# Core–valence orthogonality and the relaxed-core condition

## Problem 1. The overlap with a core state

**Lecturer:** We use Hartree atomic units, one augmentation sphere of radius $r_c$, and the nonrelativistic Hamiltonian $h=-\tfrac12\nabla^2+v(r)$. The potential is real, local, spherical and no more singular than $1/r$. A normalised core state obeys $h|c\rangle=\varepsilon_c|c\rangle$. The partial waves $\phi_i$ are regular solutions of the same equation at chosen energies $\varepsilon_i\ne\varepsilon_c$. Their smooth partners $\tilde\phi_i$ equal them beyond $r_c$. The projectors $\tilde p_i$ vanish outside the sphere and obey the duality condition $\langle\tilde p_i|\tilde\phi_j\rangle=\delta_{ij}$. The projector augmented-wave (PAW) transformation is

$$T=1+\sum_i\big(|\phi_i\rangle-|\tilde\phi_i\rangle\big)\langle\tilde p_i| .$$

We cut both sets of partial waves off at $r_c$, which leaves $T$ unchanged. Find $\langle c|T\tilde\psi\rangle$ for a smooth state $\tilde\psi$.

### Solution

**Student:** It is zero. Eigenstates of one Hermitian operator at different energies are orthogonal.

**Lecturer:** Here $\tilde\psi$ is any trial function, so $T\tilde\psi$ need not be an eigenstate. Define $P=\sum_i|\tilde\phi_i\rangle\langle\tilde p_i|$. Then $T=1-P+\sum_i|\phi_i\rangle\langle\tilde p_i|$, and

$$\langle c|T\tilde\psi\rangle=\langle c|(1-P)\tilde\psi\rangle+\sum_i\langle c|\phi_i\rangle\langle\tilde p_i|\tilde\psi\rangle .\tag{1}$$

**Student:** At least the first term vanishes if the partial waves are complete.

**Lecturer:** Its part inside the sphere does. If $\tilde\psi=\sum_j a_j\tilde\phi_j$ there, duality gives $\langle\tilde p_i|\tilde\psi\rangle=a_i$, so $(1-P)\tilde\psi=0$ inside. Outside, $P\tilde\psi=0$, and the tail of the core overlaps $\tilde\psi$ itself.

## Problem 2. The overlap inside the sphere

**Lecturer:** Express $\langle c|\phi_i\rangle$ through values at the surface of the sphere.

### Solution

**Lecturer:** Write each function as $u(r)Y_{lm}/r$ with real $u$. For different $(l,m)$ the angular integral vanishes. For equal $(l,m)$, both radial functions satisfy

$$-\tfrac12u''+Uu=\varepsilon u,\qquad U=v+\frac{l(l+1)}{2r^2},$$

and start as $r^{l+1}$. Multiply the core equation by $u_i$, multiply the partial-wave equation by $u_c$, and subtract. The potential cancels:

$$(\varepsilon_c-\varepsilon_i)\,u_cu_i=\tfrac12\frac{d}{dr}W[u_c,u_i],\qquad W[f,g]=fg'-gf'.$$

The Wronskian $W$ vanishes at the origin, so

$$S_i\equiv\langle c|\phi_i\rangle=\int_0^{r_c}u_cu_i\,dr=\left.\frac{u_cu_i'-u_iu_c'}{2(\varepsilon_c-\varepsilon_i)}\right|_{r_c}.\tag{2}$$

Define the confined-core limit by dropping $u_c$ and $u_c'$ at and beyond $r_c$. In that limit $S_i=0$, and (1) vanishes for every $\tilde\psi$ that the smooth partial waves span inside the sphere.

**Student:** But a solution with zero value and zero slope at $r_c$ vanishes identically. A bound state must leak.

**Lecturer:** Yes, and (2) measures what the limit drops. To see where orthogonality goes, take the smooth state that equals $\tilde\phi_i$ inside the sphere and follows the uncut solution $u_i$ outside. Call it the continued wave. If $W\to0$ at infinity, integrating outward from $r_c$ gives

$$\int_{r_c}^\infty u_cu_i\,dr=-S_i .$$

For the continued wave, the first term of (1) is therefore $-S_i$ and the second is $+S_i$.

## Problem 3. Relaxing the core

**Lecturer:** Change the potential by a prescribed, real, spherical $\delta v$, and mark quantities in the new potential with a hat. Let the core level be isolated within its $(l,m)$ channel, with a shift small compared with $|\varepsilon_c-\varepsilon_i|$. Relax the core but keep the old partial waves. What is their overlap?

### Solution

**Lecturer:** Repeat the subtraction. The two potentials now differ, so $\hat u_c\,\delta v\,u_i$ survives:

$$\int_0^{r_c}\hat u_cu_i\,dr=\frac{W[\hat u_c,u_i](r_c)}{2(\hat\varepsilon_c-\varepsilon_i)}+V_i,\qquad V_i=\frac{\int_0^{r_c}\hat u_c\,\delta v\,u_i\,dr}{\hat\varepsilon_c-\varepsilon_i}.\tag{3}$$

By perturbation theory, $\hat u_c-u_c$ and $\hat\varepsilon_c-\varepsilon_c$ start at first order in $\delta v$. Relaxation thus adds the volume term

$$V_i=\frac{\langle c|\delta v|\phi_i\rangle}{\varepsilon_c-\varepsilon_i}+O(\delta v^2).\tag{4}$$

**Student:** That cannot be right. A constant $\delta v$ changes no wave function, yet it gives $V_i=\delta v\,S_i/(\hat\varepsilon_c-\varepsilon_i)$.

**Lecturer:** For a constant, $\hat\varepsilon_c=\varepsilon_c+\delta v$. The surface term becomes $S_i(\varepsilon_c-\varepsilon_i)/(\hat\varepsilon_c-\varepsilon_i)$, and the two terms add up to $S_i$ again.

**Student:** Then the surface term might cancel $V_i$ for other perturbations too.

**Lecturer:** In the confined-core limit there is no surface term, and the overlap is $V_i$. For a leaking core, take the continued wave and a $\delta v$ that vanishes outside the sphere. The tail then cancels the new surface term as in Problem 2, and the total overlap (1) is again $V_i$.

To remove $V_i$, re-solve the partial waves in $v+\delta v$. Core and partial waves then share one potential, and (2) holds with hats throughout and no volume term. This is the relaxed-core condition: the partial waves must be re-solved in the potential in which the core is relaxed. Their smooth partners and projectors are rebuilt to satisfy the matching and duality conditions of Problem 1.

## Problem 4. The energy gained

**Lecturer:** Let the core state be the lowest state of its $(l,m)$ channel. At fixed $\delta v$, how much one-electron energy does relaxation gain?

### Solution

**Lecturer:** With $\hat h=h+\delta v$, the frozen state has energy $\langle c|\hat h|c\rangle$ and the relaxed state has $\hat\varepsilon_c$. Put $\delta c=\hat c-c$, with both states normalised and $\langle c|\hat c\rangle>0$. Since $(\hat h-\hat\varepsilon_c)\hat c=0$, substituting $c=\hat c-\delta c$ removes every term containing $\hat c$. The gain is

$$G=\varepsilon_c+\langle c|\delta v|c\rangle-\hat\varepsilon_c=\langle\delta c|(\hat h-\hat\varepsilon_c)|\delta c\rangle .\tag{5}$$

The variational principle gives $G\ge0$. Because $\delta c$ is of first order, $G$ is of second order in $\delta v$.

**Student:** An overlap also enters the energy quadratically. Why not collect $G$ and keep the old partial waves?

**Lecturer:** Take a normalised valence state $\chi$ with energy $E=\langle\chi|\hat h|\chi\rangle>\hat\varepsilon_c$ and overlap $s=\langle\hat c|\chi\rangle$. Removing its core component and renormalising gives the energy $E_\perp=(E-|s|^2\hat\varepsilon_c)/(1-|s|^2)$, so

$$E_\perp-E=\frac{|s|^2\,(E-\hat\varepsilon_c)}{1-|s|^2}.\tag{6}$$

If $\chi$ is orthogonal to the unrelaxed core, as the old partial waves are in the confined-core limit, then $s=\langle\delta c|\chi\rangle$ is of first order in $\delta v$. By (6), the contaminated state then lies too low by a second-order amount, which is the order of the gain you wanted to compute.

## Problem 5. Ga 3d as core in GaN

**Lecturer:** Model the $l=2$ channel of a gallium site by

$$U(r)=\frac{3\lambda^2}{4\sinh^2(\lambda r/2)}-\frac{Z\lambda}{e^{\lambda r}-1}.$$

Near the origin this behaves as $3/r^2-Z/r$, with nuclear charge $Z$ = 31. Assume a screening constant $\lambda$ = 6 bohr⁻¹ and a radius $r_c$ = 2 bohr. Put one partial wave at an assumed valence-band top, $\varepsilon_1$ = −0.2 hartree. Put a second one higher by the GaN band gap of 3.44 eV (compiled value at 300 K, Wing 2021).

Represent the effect of bonding by an assumed change $\delta\lambda$ = −0.02 bohr⁻¹, so that $\delta v=U_{\lambda+\delta\lambda}-U_\lambda$. All results below belong to this model. Find the overlaps and the energy gain.

### Solution

**Lecturer:** Set $z=1-e^{-\lambda r}$, $\varepsilon=-k^2/2$ and $q=k/\lambda$. Substituting $u=z^3e^{-kr}F(z)$ turns the radial equation into the hypergeometric equation

$$z(1-z)F_{zz}+[6-(a+b+1)z]F_z-abF=0,\qquad a,b=3+q\pm\sqrt{q^2+2Z/\lambda}.$$

Its regular solution is $F={}_2F_1(a,b;6;z)$. For $b=0$ we have $F=1$, and $u$ is nodeless and decays. This is the 3d state:

$$u_c=Nz^3e^{-\kappa r},\qquad \kappa=\frac Z3-\frac{3\lambda}2,\qquad N^{-2}=\frac1\lambda B\!\left(\frac{2\kappa}\lambda,7\right),$$

where $B$ is Euler's beta function. Its energy is $\varepsilon_c=-\kappa^2/2$, or −24.2 eV. The fraction of its charge outside the sphere is $Q$ = 1.27 %. The relaxed state follows by replacing $\lambda$ with $\lambda+\delta\lambda$.

Normalise each partial wave to one inside the sphere and take it positive near the origin. Then:

| $i$ | $\varepsilon_i$ (eV) | $S_i$ from (2) | $V_i$ from (3) | First order, from (4) |
|---|---|---|---|---|
| 1 | −5.44 | 0.484 | 0.0459 | 0.0482 |
| 2 | −2.00 | 0.403 | 0.0363 | 0.0378 |

**Student:** With so little charge outside, how can $S_i$ be more than ten times $Q$?

**Lecturer:** $Q$ is quadratic in the amplitude of the tail, whereas (2) is linear in it. In this model $T$ does not by itself make a state orthogonal to Ga 3d, and the tail term of (1) has to supply $-S_i$. It does so for the continued waves: they grow no faster than $e^{k_ir}$, and $k_i<\kappa$, so $W\to0$ at infinity.

**Student:** Then show me that relaxation spoils this cancellation and that re-solving repairs it.

**Lecturer:** The relaxed core and the old first partial wave overlap by 0.4913 inside the sphere, and the tail contributes -0.4454. The sum is 0.0459. It agrees with $V_1$ to better than one part in a thousand, the remainder coming from $\delta v$ outside the sphere. After re-solving the continued wave, tail included, at the same energy $\varepsilon_1$, the inside gives 0.4521 and the tail gives -0.4521, which cancel.

How far out must we follow the tail to see the cancellation succeed or fail? The plot shows the overlap of the relaxed core with each continued wave, integrated from the origin to a radius $R\ge r_c$, for $r_c$ = 2 bohr, $\varepsilon_1$ = −0.2 hartree and $\delta\lambda$ = −0.02 bohr⁻¹. The two curves start close together and part over several bohr: the old wave levels off at $V_1$ = 0.0459, while the overlap of the re-solved wave keeps falling exponentially towards zero.

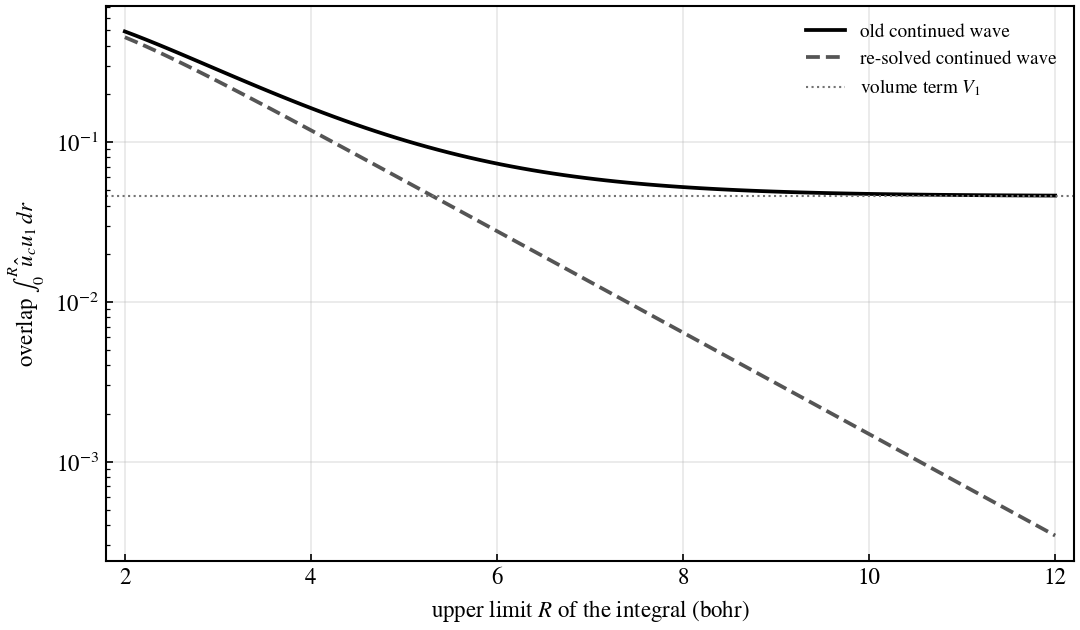

**Student:** And what does relaxation gain?

**Lecturer:** The 3d level shifts by −1.10 eV, of which the frozen core already captures $\langle c|\delta v|c\rangle$ = −1.09 eV. Equation (5) gives $G$ = 8.30 meV per electron, or 83.0 meV for the ten electrons of the shell. Halving $\delta\lambda$ divides $V_1$ by 1.96 and $G$ by 4.00. Relaxing the model's Ga 3d shell thus gains energy at second order in $\delta v$, and it gives the old continued waves a first-order overlap (1) with the core. That overlap vanishes for continued waves re-solved, tail included, in the new potential.